## Question

I propagate an electron wave packet along a semiconductor channel on a finite grid, and I want the packet to vanish after it has left the region of interest. My plan is to add $-iW(x)$ to the Hamiltonian, with $W=\eta x^n$ on a layer $0<x<L$. If $\eta$ is small, part of the packet gets through the layer; if $\eta$ is large, part of it comes back. How do I derive the transmission and the reflection, and how do they fix $\eta$ and $L$?

## Answer

**Premises and conventions.** The motion is one-dimensional with constant mass $m$ and a flat real potential, so

$$i\hbar\,\partial_t\psi=\Big[-\frac{\hbar^2}{2m}\partial_x^2-iW(x)\Big]\psi .$$

Here $W=\eta x^n$ for $0<x<L$ with $\eta>0$ and integer $n\ge1$, and $W=0$ elsewhere. Stationary states carry the factor $e^{-iEt/\hbar}$ with $E=\hbar^2k^2/2m>0$, so $e^{ikx}$ moves to the right with $v=\hbar k/m$. The wave comes in from the left, and the space beyond $L$ is free. $R$ and $T$ are the reflected and transmitted fluxes divided by the incident flux. Every bit of $R+T$ is unabsorbed.

### 1. Loss of norm and survival of a packet

Write $H=H_0-iW$ with $H_0$ Hermitian. For a normalisable $\psi$,

$$\frac{d}{dt}\|\psi\|^2=\frac{1}{i\hbar}\langle\psi|H-H^\dagger|\psi\rangle=-\frac{2}{\hbar}\langle W\rangle,\qquad \langle W\rangle=\int W|\psi|^2dx .$$

The average is not divided by the norm.

Now let the packet be short compared with the distance over which $W$ changes, let its centre move as $x=vt$, and ignore reflection. Then $\langle W\rangle=W(vt)\,\|\psi\|^2$, and integration over the crossing time $L/v$ gives

$$T=\exp\Big[-\frac{2}{\hbar v}\int_0^L W\,dx\Big]=e^{-s},\qquad s=\frac{2\eta L^{n+1}}{(n+1)\hbar v}.$$

This argument says nothing about reflection. The stationary equation supplies it, and also the first correction to $T$.

### 2. Exact equations for the two travelling waves

Set $w(x)=W(x)/\hbar v$. Since $2mW/\hbar^2=2kw$, the stationary equation reads

$$\psi''+k^2\psi=-2ikw\,\psi .$$

Represent $\psi$ by two amplitudes through the pair of conditions

$$\psi=a\,e^{ikx}+b\,e^{-ikx},\qquad \psi'=ik\,(a\,e^{ikx}-b\,e^{-ikx}).$$

Consistency of the pair requires $a'e^{ikx}+b'e^{-ikx}=0$. The wave equation requires $ik(a'e^{ikx}-b'e^{-ikx})=-2ikw\psi$. Solving these two linear equations gives

$$a'=-w\,(a+b\,e^{-2ikx}),\qquad b'=w\,(b+a\,e^{2ikx}).$$

The ratio $\rho=b/a$ therefore obeys

$$\rho'=w\,e^{2ikx}+2w\rho+w\rho^2e^{-2ikx},\qquad \rho(L)=0,$$

because no wave enters from the right. The reflection is $R=|\rho(0)|^2$.

The ratio is well defined. The flux is $j=v(|a|^2-|b|^2)$, and the wave equation gives $j'=-(2/\hbar)W|\psi|^2\le0$. Hence $j(x)\ge j(L)=v|a(L)|^2>0$ inside the layer, so $a\ne0$ and $|\rho|<1$ there.

### 3. Weak reflection

Take $|\rho|\ll1$ as a premise and drop the term in $\rho^2$. With $\sigma(x)=\int_0^x w\,dx'$ the remaining equation is

$$\big(\rho\,e^{-2\sigma}\big)'=w\,e^{2ikx-2\sigma}.$$

Integration from $0$ to $L$ with $\rho(L)=0$ yields

$$\rho(0)=-\int_0^L w(x)\,e^{2ikx}\,e^{-2\sigma(x)}\,dx .$$

Without the factor $e^{-2\sigma}$ this is the first Born amplitude. The factor describes attenuation on the way in to $x$ and on the way back.

### 4. The onset and the end of the layer

Let $y=x/L$ and $\kappa=2kL$. Since $2\sigma=s\,y^{n+1}$ and $wL=\tfrac12(n+1)s\,y^n$,

$$\rho(0)=-\frac{(n+1)s}{2}\int_0^1 f(y)\,e^{i\kappa y}dy,\qquad f=y^n e^{-s y^{n+1}}.$$

Repeated integration by parts gives an expansion for large $\kappa$ at fixed $s$:

$$\int_0^1 f e^{i\kappa y}dy\sim\sum_{j\ge0}(-1)^j\left[\frac{f^{(j)}(y)\,e^{i\kappa y}}{(i\kappa)^{j+1}}\right]_0^1 .$$

*Lower limit.* The first derivative of $f$ that does not vanish at $y=0$ is $f^{(n)}(0)=n!$. It contributes $n!\,(i/\kappa)^{n+1}$. The next one is $f^{(2n+1)}(0)=-s\,(2n+1)!$, which multiplies the first contribution by

$$1-\frac{s\,(2n+1)!}{n!}\Big(\frac{i}{\kappa}\Big)^{n+1}.$$

*Upper limit.* The leading contribution is $e^{i\kappa}e^{-s}/(i\kappa)$.

The onset therefore reflects with

$$\sqrt{R}=\frac{(n+1)!\,s}{2\kappa^{n+1}} .$$

Inserting $s$ and $\kappa$ cancels $L$, as it must for an effect of the onset:

$$\boxed{R=\left[\frac{m\,\eta\,n!}{\hbar^2k\,(2k)^{n+1}}\right]^2}$$

The end contributes an amplitude whose ratio to that of the onset is $\kappa^n e^{-s}/n!$ in magnitude. The boxed formula thus needs $\kappa^n e^{-s}\ll n!$. In the plain Born integral over the finite layer the factor $e^{-s}$ is missing, and the artificial cut at $L$ would outweigh the onset whenever $\kappa^n>n!$. Attenuation is what isolates the onset.

*The dropped term.* Extend the monomial to infinity. In the variable $kx$ one has $w/k=g\,(kx)^n$ with $g=m\eta/(\hbar^2k^{n+2})$, so the onset reflection depends on $g$ alone. In an expansion in powers of $g$, $\rho$ starts at order $g$, and $w\rho^2$ starts at order $g^3$. Dropping it leaves the coefficients of $g$ and $g^2$ unchanged. The boxed result is $\sqrt R=n!\,g/2^{n+1}$, the leading term for small $g$.

### 5. Transmission with its first correction

The equation for $a$ is $a'/a=-w(1+r)$ with $r=\rho\,e^{-2ikx}$. Hence

$$T=\left|\frac{a(L)}{a(0)}\right|^2=\exp\Big[-2\int_0^L w\,(1+\mathrm{Re}\,r)\,dx\Big].$$

Setting $r=0$ reproduces $T=e^{-s}$. For the correction, the equation for $\rho$ becomes

$$r'=-2ikr+w(1+r)^2 .$$

Define $\delta=w/2k=W/4E$. If $W$ varies slowly on the scale $1/k$, $r'$ can be dropped, which leaves

$$r=-i\delta(1+r)^2=-i\delta-2\delta^2+O(\delta^3).$$

The first-order part is imaginary and changes the phase of $a$. The second-order part weakens the absorption. With $\delta=\delta_L y^n$ and $\delta_L=W(L)/4E=(n+1)s/2\kappa$,

$$\ln T=-s+4\int_0^L w\,\delta^2dx=-s+\frac{2(n+1)}{3n+1}\,s\,\delta_L^2 .$$

Two further pieces are left out. The derivative $r'$ adds $\delta'/2k$ to $r$, and matching to $r(L)=0$ adds an oscillation of amplitude $\delta_L$ near the end. Integrated against $w$, each gives a term of order $\delta_L^2$ without the factor $s$. The correction shown is therefore the leading one for $s\gg1$ and $\delta_L\ll1$.

So the simple survival law

$$\boxed{T=\exp\left[-\frac{2\eta L^{n+1}}{(n+1)\hbar v}\right]}$$

holds as a factor, not merely in its logarithm, when $s\,\delta_L^2\ll1$.

### 6. The optimal strength

At fixed $k$, $L$ and $n$, both boxed results depend on $\eta$ through $s$. With $C=(n+1)!/(2\kappa^{n+1})$ the unabsorbed fraction is

$$F(s)=R+T=C^2s^2+e^{-s}.$$

Its second derivative $2C^2+e^{-s}$ is positive, so the stationary point is the unique minimum. Setting $F'=0$ gives $s\,e^s=1/(2C^2)$, or

$$s_{\rm opt}=W_0\!\left(\frac{2\,\kappa^{2n+2}}{[(n+1)!]^2}\right),\qquad \eta_{\rm opt}=\frac{(n+1)\hbar v}{2L^{n+1}}\,s_{\rm opt},$$

where $W_0$ is the principal branch of the Lambert function, defined by $W_0(z)e^{W_0(z)}=z$. At the minimum $T=2C^2s=2R/s$, so the optimum does not make the two losses equal unless $s=2$.

For a packet with wave numbers between $k_1$ and $k_2>k_1$ and one fixed $\eta$, the boxed formulas give $R\propto k^{-(2n+4)}$ and $\ln T\propto-1/k$. The slowest component sets the largest $R$, and the fastest sets the largest $T$.

### 7. The required length

Let $\lambda=2\pi/k$, so $\kappa=4\pi L/\lambda$. Demand $R\le\varepsilon$ at a strength that gives $T=\varepsilon$, that is $s=\ln(1/\varepsilon)$. The onset formula then requires

$$\frac{L}{\lambda}\ge\frac{1}{4\pi}\left[\frac{(n+1)!\,s}{2\sqrt\varepsilon}\right]^{1/(n+1)} .$$

The premise of small $\delta$ sets a second limit. As a definite criterion take $W(L)\le E$, equivalent to $\delta_L\le\tfrac14$. It requires

$$\frac{L}{\lambda}\ge\frac{(n+1)\,s}{2\pi}.$$

For a target $\varepsilon=$ 10⁻⁴ the two limits on $L/\lambda$ are:

| $n$ | from reflection | from $W(L)\le E$ |
|---|---|---|
| 1 | 2.42 | 2.93 |
| 2 | 1.12 | 4.40 |
| 3 | 0.816 | 5.86 |

In all three rows the second limit is the longer one, and it lies between 2 and 6 wavelengths. This is the sense in which the layer has to be a few wavelengths long. Raising $n$ softens the onset but concentrates the absorption near the end. Under this criterion and target, the linear ramp therefore needs the shortest layer of the three.

### 8. Illustration: an electron leaving a model semiconductor channel

Take a single subband with a flat band edge, an assumed effective mass of 0.2 electron masses and an assumed kinetic energy of 0.1 eV. The absorbing layer is a linear ramp, $n=1$, with a length of 60 nm. The results below belong to this model.

**Scales.** The wavelength is 8.67 nm and the speed is 419 km/s. The layer is 6.92 wavelengths long, so $\kappa=$ 86.9.

**Strength.** For $n=1$ the optimum is $s=W_0(\kappa^4/2)=$ 14.5. It corresponds to

- $\eta=\hbar v\,s/L^2=$ 1.11 meV/nm;
- $W(L)=\eta L=$ 66.7 meV, which is below $E$.

**Losses.** The boxed formulas give

- $R=$ 3.68 × 10⁻⁶;
- $T=$ 5.07 × 10⁻⁷.

For $n=1$ the correction of section 5 is $s\,\delta_L^2=$ 0.403. It multiplies $T$ by 1.50 and gives 7.59 × 10⁻⁷. The correction of section 4 multiplies $\sqrt R$ by $1+6s/\kappa^2$ and gives $R=$ 3.76 × 10⁻⁶.

Reflection rises slowly with $\eta$, whereas transmission falls steeply, as the boxed formulas show for the linear ramp with $E=$ 0.1 eV and $L=$ 60 nm held fixed. Their sum follows $T$ for a weak ramp and $R$ for a strong one. Its minimum at $\eta_{\rm opt}$ lies above the crossing of the two curves, where reflection is already the larger loss.

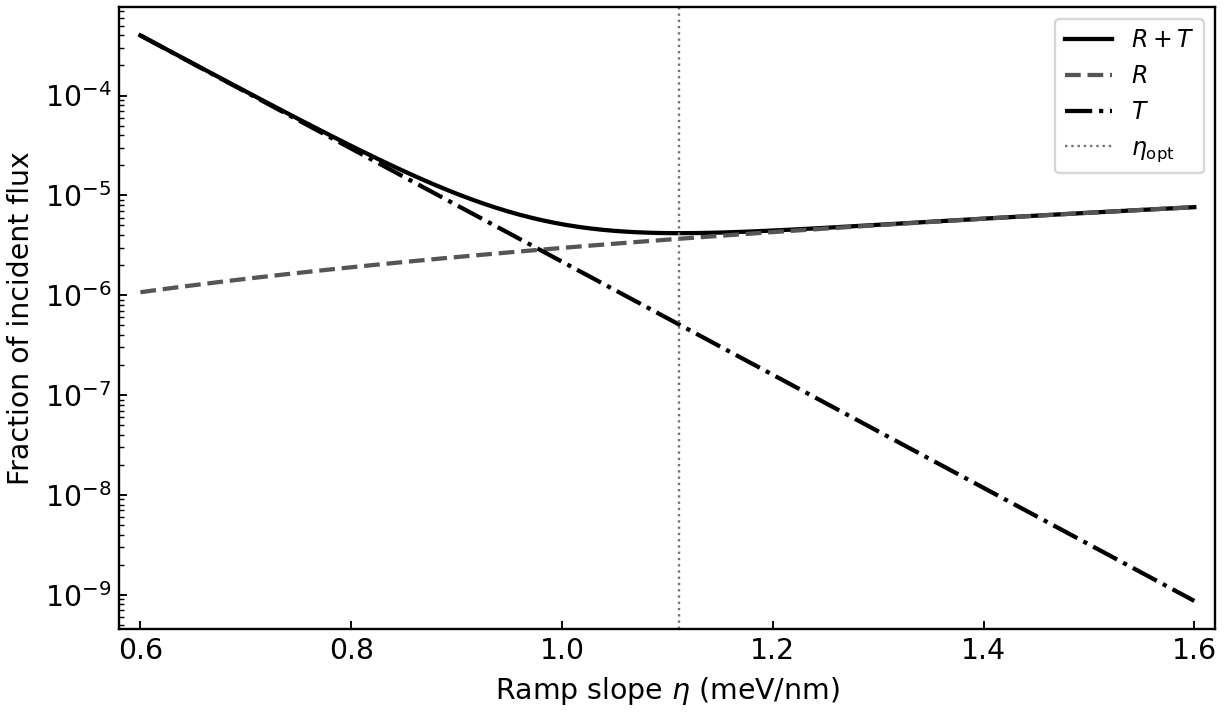

**Comparison with the full wave equation.** The linear ramp can be solved without the weak-reflection premise. With $K=kL$ and $u=W(L)/E$, the equation inside the layer is

$$\frac{d^2\psi}{dy^2}=-K^2(1+iuy)\,\psi .$$

Two independent solutions are the Airy functions

$$\mathrm{Ai}(\zeta),\quad \mathrm{Ai}(e^{-2\pi i/3}\zeta),\qquad \zeta=(K/u)^{2/3}(1+iuy),$$

because $(d\zeta/dy)^2\,\zeta=-K^2(1+iuy)$ and the factor $e^{-2\pi i/3}$ has cube 1. At $y=1$ their combination must satisfy $d\psi/dy=iK\psi$, which excludes a wave from the right. At $y=0$ the amplitudes of section 2 then give

$$R=\left|\frac{iK\psi-\psi_y}{iK\psi+\psi_y}\right|^2_{y=0},\qquad T=\left|\frac{2K\,\psi(1)}{(iK\psi+\psi_y)_{y=0}}\right|^2 .$$

| | boxed formulas | with corrections | Airy solution |
|---|---|---|---|
| $R$ | 3.68 × 10⁻⁶ | 3.76 × 10⁻⁶ | 3.76 × 10⁻⁶ |
| $T$ | 5.07 × 10⁻⁷ | 7.59 × 10⁻⁷ | 7.41 × 10⁻⁷ |
| $R+T$ | 4.18 × 10⁻⁶ | 4.52 × 10⁻⁶ | 4.50 × 10⁻⁶ |

The corrected values agree with the Airy solution within 1 percent for $R$ and within 5 percent for $T$. At this energy and strength, the model layer leaves a fraction 4.50 × 10⁻⁶ of the incident flux unabsorbed.